Two f electrons can couple their orbital motion to any $L$ from 0 to 6, each once. Let $U^k$ be the unit tensor operator of rank $k$, summed over both electrons. It acts on orbits only, so it never joins a triplet to a singlet. $U^1$ is proportional to $\mathbf L$ and stays within a term, while $U^3$ and $U^5$ can change $L$.

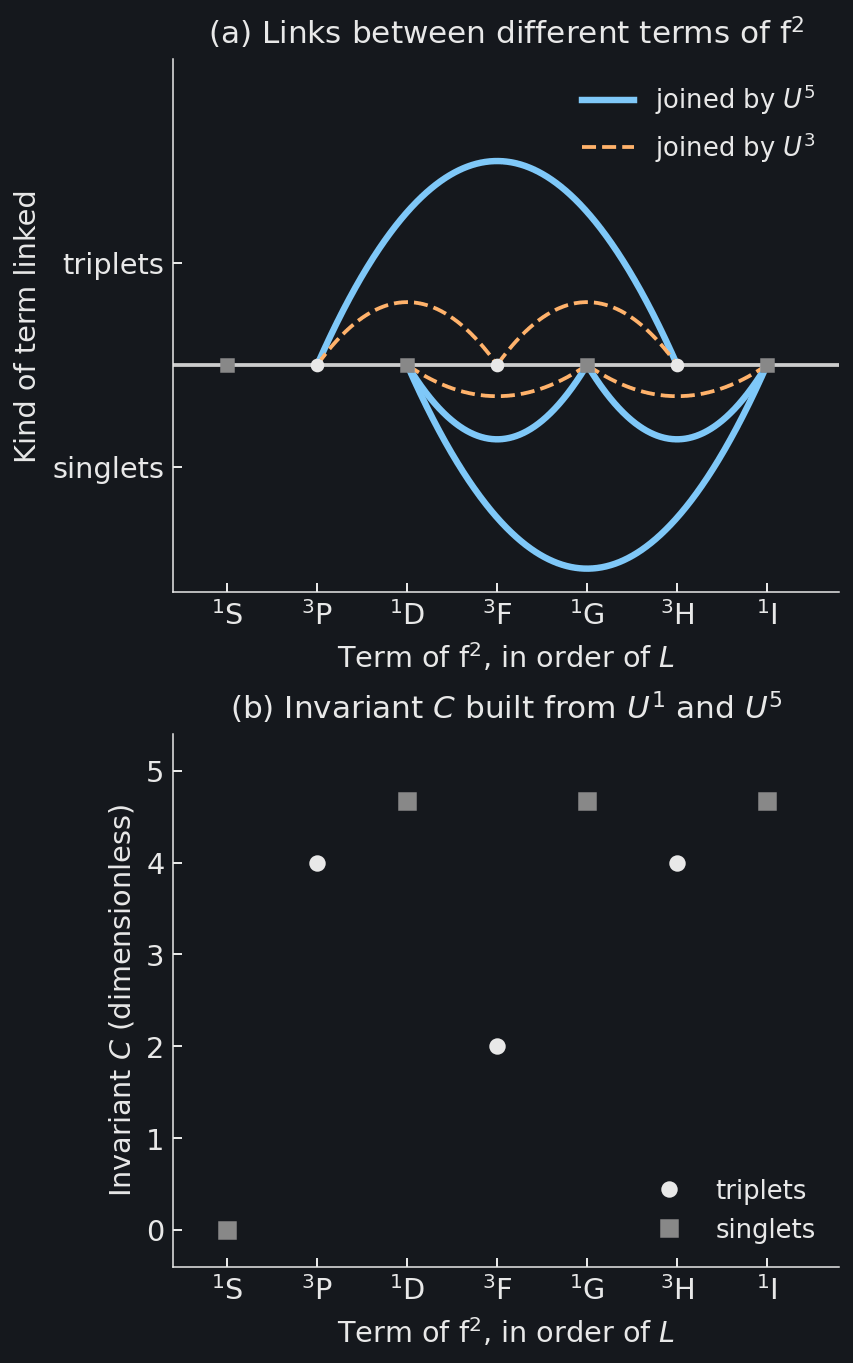

**Step 1: a closed set.** Commutators of $U^5$ with itself could produce $U^3$, but in the f shell that coefficient is exactly zero. The 3 + 11 = 14 components of $U^1$ and $U^5$ therefore close under commutation. The same zero removes the blue arc that could have joined $^3$F to $^3$H in (a). Between $^3$P and $^3$F none was possible: rank 5 cannot link $L=1$ to $L=3$, since $1+3<5$.

**Step 2: an invariant.** Just as $L^2$ commutes with $L_x, L_y, L_z$, the sum of squares

$$C=\sum_{k=1,5}(2k+1)\sum_q (U^k_q)^\dagger U^k_q$$

commutes with all 14 components. Terms joined by $U^5$ must then share one value of $C$. Follow each blue arc in (a) down to (b): its ends sit at equal height. This is a statement about symmetry; no energies have been calculated.

**Step 3: the heights.** For one electron, the 14 normalised squares each have trace 1 over seven orbitals, so $C=14/7=2$. For two electrons the cross terms average to zero, so the mean over all 49 orbital states is 4 and the total is 196. Weight each triplet height in (b) by $2L+1$; the sum is 70. $^1$S adds nothing, which leaves 126 for the $5+9+13=27$ states of the linked singlets:

$$C=126/27\approx4.67,$$

where the upper squares lie.

**A new case.** Add $U^3$ to the set, which then closes with 21 components, and form the new sum of squares. How many different values can it take among the seven terms?

Follow both colours of arc. All the triplets now form one chain, $^1$D, $^1$G and $^1$I another, and $^1$S stands alone: three values at most. The separate height of $^3$F cannot survive.